# Deuterium isotope ratio in hydrogen-limited silane growth

Let $R_H$ and $R_D$ be the growth rates of silicon on Si(100) from SiH$_4$ and SiD$_4$ at the same temperature $T$. When hydrogen desorption limits growth and all vibrations are frozen in their ground states, harmonic transition-state theory gives

$$
\frac{R_H}{R_D}=\exp\!\left[\left(1-\frac{1}{\sqrt2}\right)\frac{Z_0-Z_t}{k_BT}\right].
$$

Here $Z_0$ and $Z_t$ are the protium zero-point energies of the reactant and of the transition state. The derivation first reduces the ratio of growth rates to a ratio of desorption rate constants. It then evaluates that ratio for harmonic vibrations at any temperature, and takes the frozen limit last. The thermal factor that separates the two results is kept, so that it can be evaluated at the growth temperature.

## Premises and conventions

The word hydrogen covers both isotopes; protium is H and deuterium is D. The subscript $H$ or $D$ names the isotope. The surface model has these premises.

1. Each surface silicon atom offers one site for hydrogen, and two neighbouring sites form a dimer. The number of sites per area stays constant during growth.
2. Adsorbed hydrogen is completely paired: a dimer carries either two hydrogen atoms or none. Redistribution between dimers is fast compared with capture and desorption, so that one coverage $\theta$, the occupied fraction of sites, describes the surface.
3. Silane is captured at an empty dimer. Capture controls the rate of its decomposition, which leaves one silicon atom in the crystal and four hydrogen atoms on the surface.
4. Hydrogen arrives with the silane alone and leaves by desorption of pairs alone. Desorbed molecules do not return. Each experiment uses one isotope throughout.

The desorption step has these further premises.

5. The Born–Oppenheimer potential energy is the same for both isotopes. The reactant is an occupied dimer at a potential minimum, and the transition state is a first-order saddle point at which both hydrogen atoms are still bound to the surface.
6. The relevant modes move hydrogen alone. Silicon motion is decoupled from them and contributes the same factor to both rate constants.
7. The vibrations are harmonic. Motion across the saddle is classical, without tunnelling or recrossing, and the reactant is in thermal equilibrium.
8. The deuterium mass is set to twice the protium mass.

Zero-point energies are measured from the potential energy of their own stationary point. The energy $V$ is the potential energy of the saddle minus that of the reactant minimum, without zero-point energy.

## Hydrogen balance and growth rate

Let $a$ be the number of silane molecules captured per site and time on a surface free of hydrogen. Because hydrogen is completely paired, the fraction of empty dimers equals the fraction of empty sites, $1-\theta$. The number of silicon atoms added per site and time is therefore

$$
r=a(1-\theta).
$$

Let $k$ be the probability per time that an occupied dimer loses its pair. There are $\theta/2$ occupied dimers per site, and each desorption event removes two atoms. The loss of hydrogen atoms per site and time is thus $2k\theta/2=k\theta$. Each captured silane supplies four atoms, so

$$
\frac{d\theta}{dt}=4a(1-\theta)-k\theta .
$$

This linear equation has the solution

$$
\theta(t)=\theta_\infty+[\theta(0)-\theta_\infty]e^{-(4a+k)t},
\qquad
\theta_\infty=\frac{4a}{4a+k}.
$$

Since $4a+k>0$, every initial coverage relaxes to the same steady value. From here on $\theta$ denotes that value. The steady balance gives two equivalent expressions for the growth rate,

$$
r=a(1-\theta)=\frac{k\theta}{4}.
$$

Substitution of the steady coverage gives

$$
r=\frac{ak}{4a+k},
\qquad
\frac1r=\frac1a+\frac4k .
$$

Capture and desorption therefore act in series. At fixed $k$, the limit $k/a\to0$ gives $\theta\to1$ and $r\to k/4$. This is the hydrogen-limited regime: four adsorbed hydrogen atoms have to leave for each silicon atom that is added.

The thickness growth rate $R$ is $r$ times the number of sites per area and the crystal volume per silicon atom. Both factors are taken as equal for the two experiments, so $R_H/R_D=r_H/r_D$.

## From growth rates to rate constants

Allow the capture coefficients $a_H$ and $a_D$ to differ. The series law for deuterium gives

$$
\frac{R_H}{R_D}=r_H\left(\frac1{a_D}+\frac4{k_D}\right).
$$

In the first term insert $r_H=a_H(1-\theta_H)$, and in the second insert $r_H=k_H\theta_H/4$. The result is

$$
\frac{R_H}{R_D}
=(1-\theta_H)\frac{a_H}{a_D}+\theta_H\rho,
\qquad
\rho=\frac{k_H}{k_D}.
$$

The growth ratio is a weighted mean of the capture ratio and the desorption ratio. The weight of the desorption ratio is the steady coverage under SiH$_4$. For fixed $a_H/a_D$ and $\rho$, the limit $\theta_H\to1$ yields

$$
\frac{R_H}{R_D}\to\frac{k_H}{k_D}.
$$

An isotope effect in silane capture drops out in this limit. In the opposite limit, $\theta_H\to0$, the growth ratio becomes $a_H/a_D$.

The deuterium coverage follows from the steady balances. They give $(1-\theta)/\theta=k/(4a)$ for each isotope, and hence

$$
\frac{1-\theta_D}{\theta_D}
=\frac{1-\theta_H}{\theta_H}\,\frac{a_H/a_D}{\rho}.
$$

Thus $\theta_H\to1$ at fixed ratios also implies $\theta_D\to1$.

## Desorption rate constant

The rate constant is the equilibrium one-way flux through the dividing surface at the saddle, divided by the reactant population. Let $s$ be the normalised hydrogen displacement along the unstable direction and $p$ its conjugate momentum. Both hydrogen atoms have mass $m$, so the kinetic energy in this direction is $p^2/(2m)$ and the velocity is $p/m$.

Let $Q_0$ be the vibrational partition function of the reactant, and $Q_t$ that of the stable modes at the saddle. The phase-space element $ds\,dp$ contains $ds\,dp/h$ states. Relative to the reactant, its equilibrium population is

$$
\frac{ds\,dp}{h}\,
\frac{Q_t}{Q_0}
\exp\!\left[-\frac{V}{k_BT}-\frac{p^2}{2mk_BT}\right].
$$

Division by $ds$ gives the population per length. Multiplication by the velocity and integration over outgoing momenta give

$$
k=\frac{Q_t}{Q_0}e^{-V/(k_BT)}
\frac1h\int_0^\infty \frac pm e^{-p^2/(2mk_BT)}\,dp .
$$

With $w=p^2/(2mk_BT)$, one has $(p/m)\,dp=k_BT\,dw$. The integral equals $k_BT$, and

$$
k=\frac{k_BT}{h}\frac{Q_t}{Q_0}e^{-V/(k_BT)} .
$$

The mass in the velocity cancels the mass in the momentum distribution. The flux factor $k_BT/h$ is therefore the same for H and D. The two atoms are treated as localised particles, so that their nuclear-spin weights occur equally in the reactant and the transition state and cancel. A number of equivalent saddle points would multiply $k_H$ and $k_D$ alike.

## Vibrational partition functions

A pair of hydrogen atoms has six coordinates. The reactant has six stable modes with protium angular frequencies $\omega_i$. At the first-order saddle one direction is unstable, which leaves five stable modes with frequencies $\omega_j^t$.

Define the reduced protium quanta

$$
u_i=\frac{\hbar\omega_i}{k_BT},
\qquad
v_j=\frac{\hbar\omega_j^t}{k_BT}.
$$

The levels of one oscillator are $(n+1/2)\hbar\omega$. With $u=\hbar\omega/(k_BT)$, its partition function is a geometric series,

$$
q(u)=\sum_{n=0}^{\infty}e^{-u(n+1/2)}
=\frac{e^{-u/2}}{1-e^{-u}}
=\frac1{2\sinh(u/2)} .
$$

The ratio $e^{-u}$ is below 1 for $u>0$, so the series converges. Independent modes multiply:

$$
Q_{0,H}=\prod_{i=1}^{6}q(u_i),
\qquad
Q_{t,H}=\prod_{j=1}^{5}q(v_j).
$$

The corresponding zero-point energies are

$$
Z_0=\frac12\sum_{i=1}^{6}\hbar\omega_i,
\qquad
Z_t=\frac12\sum_{j=1}^{5}\hbar\omega_j^t .
$$

The sum for $Z_t$ omits the unstable direction, which has no bound-state zero-point energy.

## Isotopic scaling of the modes

Let $\mathbf K$ be the matrix of second derivatives of the potential with respect to the hydrogen coordinates, at either stationary point. Small displacements $\mathbf x$ obey

$$
m\,\ddot{\mathbf x}=-\mathbf K\mathbf x .
$$

A mode with time dependence $e^{-i\omega t}$ satisfies $\mathbf K\mathbf x=m\omega^2\mathbf x$. If $\kappa$ is an eigenvalue of $\mathbf K$, then $\omega^2=\kappa/m$. The matrix $\mathbf K$ is the same for H and D, because the potential is the same. Its eigenvectors and eigenvalues are therefore the same, and doubling $m$ halves each $\omega^2$.

Every stable frequency thus obeys

$$
\omega_D=\frac{\omega_H}{\sqrt2}.
$$

The scaling holds for coupled hydrogen motions as well, because every moving atom changes its mass by the same factor. The unstable direction is also unchanged, so the same dividing surface serves both isotopes. Summation over modes gives

$$
Z_{0,D}=\frac{Z_0}{\sqrt2},
\qquad
Z_{t,D}=\frac{Z_t}{\sqrt2}.
$$

## Desorption ratio at any temperature

In $\rho=k_H/k_D$ the factors $k_BT/h$ and $e^{-V/(k_BT)}$ cancel. What remains is

$$
\rho=
\frac{Q_{t,H}}{Q_{0,H}}
\frac{Q_{0,D}}{Q_{t,D}}
=
\prod_{i=1}^{6}
\frac{\sinh(u_i/2)}{\sinh[u_i/(2\sqrt2)]}
\prod_{j=1}^{5}
\frac{\sinh[v_j/(2\sqrt2)]}{\sinh(v_j/2)} .
$$

To separate zero-point energy from thermal excitation, write $2\sinh(u/2)=e^{u/2}(1-e^{-u})$. Then

$$
\frac{\sinh(u/2)}{\sinh[u/(2\sqrt2)]}
=\exp\!\left[\left(1-\frac1{\sqrt2}\right)\frac u2\right]g(u),
\qquad
g(u)=\frac{1-e^{-u}}{1-e^{-u/\sqrt2}} .
$$

The sums of the half-quanta are $\sum_i u_i/2=Z_0/(k_BT)$ and $\sum_j v_j/2=Z_t/(k_BT)$. The desorption ratio becomes

$$
\rho=C\exp\!\left[\left(1-\frac1{\sqrt2}\right)\frac{Z_0-Z_t}{k_BT}\right],
\qquad
C=\frac{\prod_i g(u_i)}{\prod_j g(v_j)} .
$$

The exponential contains the zero-point energies, and $C$ contains the thermally excited levels.

## Frozen limit

A vibration is frozen when its excited levels do not contribute to the partition function. The deuterium quantum is the smaller one, so it sets the stricter condition: $u/\sqrt2\to\infty$ for every mode. Then $g(u)\to1$ for each factor and $C\to1$. The desorption ratio takes the form

$$
\rho_{\rm fr}=\exp\!\left[\left(1-\frac1{\sqrt2}\right)\frac{Z_0-Z_t}{k_BT}\right].
$$

In the desorption-limited regime $R_H/R_D=\rho$, which proves the frozen result for the growth rates.

The thermal factor can be bounded from the deuterium quanta. Since $u>u/\sqrt2$, one has $g(u)>1$. Also,

$$
g(u)-1=
\frac{e^{-u/\sqrt2}-e^{-u}}{1-e^{-u/\sqrt2}}
<\frac1{e^{u/\sqrt2}-1}.
$$

The right-hand side is the mean thermal occupation of the deuterium mode. The inequality $\ln g<g-1$, valid for $g>1$, now gives

$$
-N_t<\ln C<N_0,
$$

$$
N_0=\sum_{i=1}^{6}\frac1{e^{u_i/\sqrt2}-1},
\qquad
N_t=\sum_{j=1}^{5}\frac1{e^{v_j/\sqrt2}-1}.
$$

It is sufficient for the frozen formula that both $N_0$ and $N_t$ are small compared with 1.

## Sign, activation energy and warm limit

The factor $1-1/\sqrt2$ is positive. The frozen formula therefore gives faster growth from SiH$_4$ when $Z_0>Z_t$, and faster growth from SiD$_4$ when $Z_0<Z_t$. In the first case, passage to the saddle releases zero-point energy. Deuterium releases less of it, so its effective barrier is higher.

The frozen rate constants have the form

$$
k_H=\frac{k_BT}{h}e^{-E_H/(k_BT)},
\qquad
k_D=\frac{k_BT}{h}e^{-E_D/(k_BT)},
$$

with

$$
E_H=V+Z_t-Z_0,
\qquad
E_D=V+\frac{Z_t-Z_0}{\sqrt2}.
$$

Their difference is

$$
E_D-E_H=\left(1-\frac1{\sqrt2}\right)(Z_0-Z_t).
$$

If the apparent activation energy is defined as $-d\ln k/d(1/k_BT)$, the prefactor adds $k_BT$ to both values. The difference between the apparent activation energies is therefore also $E_D-E_H$.

In the opposite, classical limit all reduced quanta tend to zero. Each ratio $\sinh(u/2)/\sinh[u/(2\sqrt2)]$ then tends to $\sqrt2$. Six such factors stand in the numerator of $\rho$ and five in its denominator, so

$$
\rho\to\sqrt2 .
$$

The frozen exponential alone would tend to 1. The difference comes from $C$, which tends to $\sqrt2$: the reactant has one more stable hydrogen mode than the transition state.

## Numerical illustration for Si(100)

Consider a model of growth from SiH$_4$ and SiD$_4$ on Si(100) at 550 °C, or 823.15 K. The thermal energy is 70.9 meV. The protium wavenumbers $\tilde\nu$ in the table are assumed parameters of the model, with $\hbar\omega=hc\tilde\nu$. The last column gives the deuterium quantum divided by $k_BT$.

| State and mode group | Number of modes | Assumed $\tilde\nu$ for H (cm$^{-1}$) | Reduced D quantum |
|---|---:|---:|---:|
| Reactant, stretching | 2 | 2100 | 2.60 |
| Reactant, bending | 4 | 600 | 0.742 |
| Transition state, higher group | 2 | 1500 | 1.85 |
| Transition state, lower group | 3 | 700 | 0.865 |

The zero-point sums are $Z_0=$ 409 meV and $Z_t=$ 316 meV. Their difference raises the effective barrier for deuterium by 27.2 meV relative to protium. The frozen formula then gives

$\rho_{\rm fr}=$ 1.47.

At this temperature the deuterium bending quantum of the reactant is smaller than $k_BT$, so the frozen premise is not met by the model. The thermal factor is $C=$ 1.20, and the harmonic desorption ratio is

$\rho=C\rho_{\rm fr}=$ 1.76.

This is the model's growth ratio $R_H/R_D$ in the desorption-limited regime at 550 °C. It exceeds the frozen value because thermally excited levels are included.

The harmonic ratio $\rho$ lies above the frozen ratio $\rho_{\rm fr}$ throughout the plotted temperature range, and both fall on warming: $\rho$ towards $\sqrt2$, $\rho_{\rm fr}$ towards 1. Both curves use the assumed wavenumbers of the table at every temperature, and the vertical line marks 550 °C.

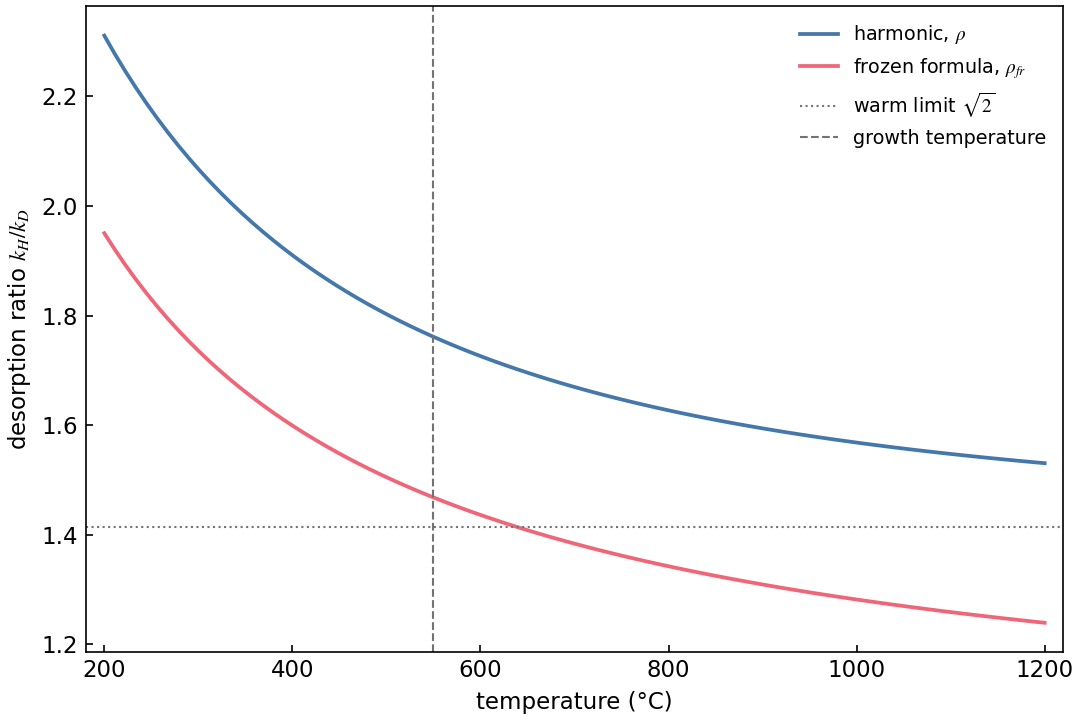

For a surface near this regime, take an assumed SiH$_4$ coverage $\theta_H=$ 0.95 and an assumed capture ratio $a_H/a_D=$ 1. The corresponding SiD$_4$ coverage is 0.971, and the weighted mean gives $R_H/R_D=$ 1.72.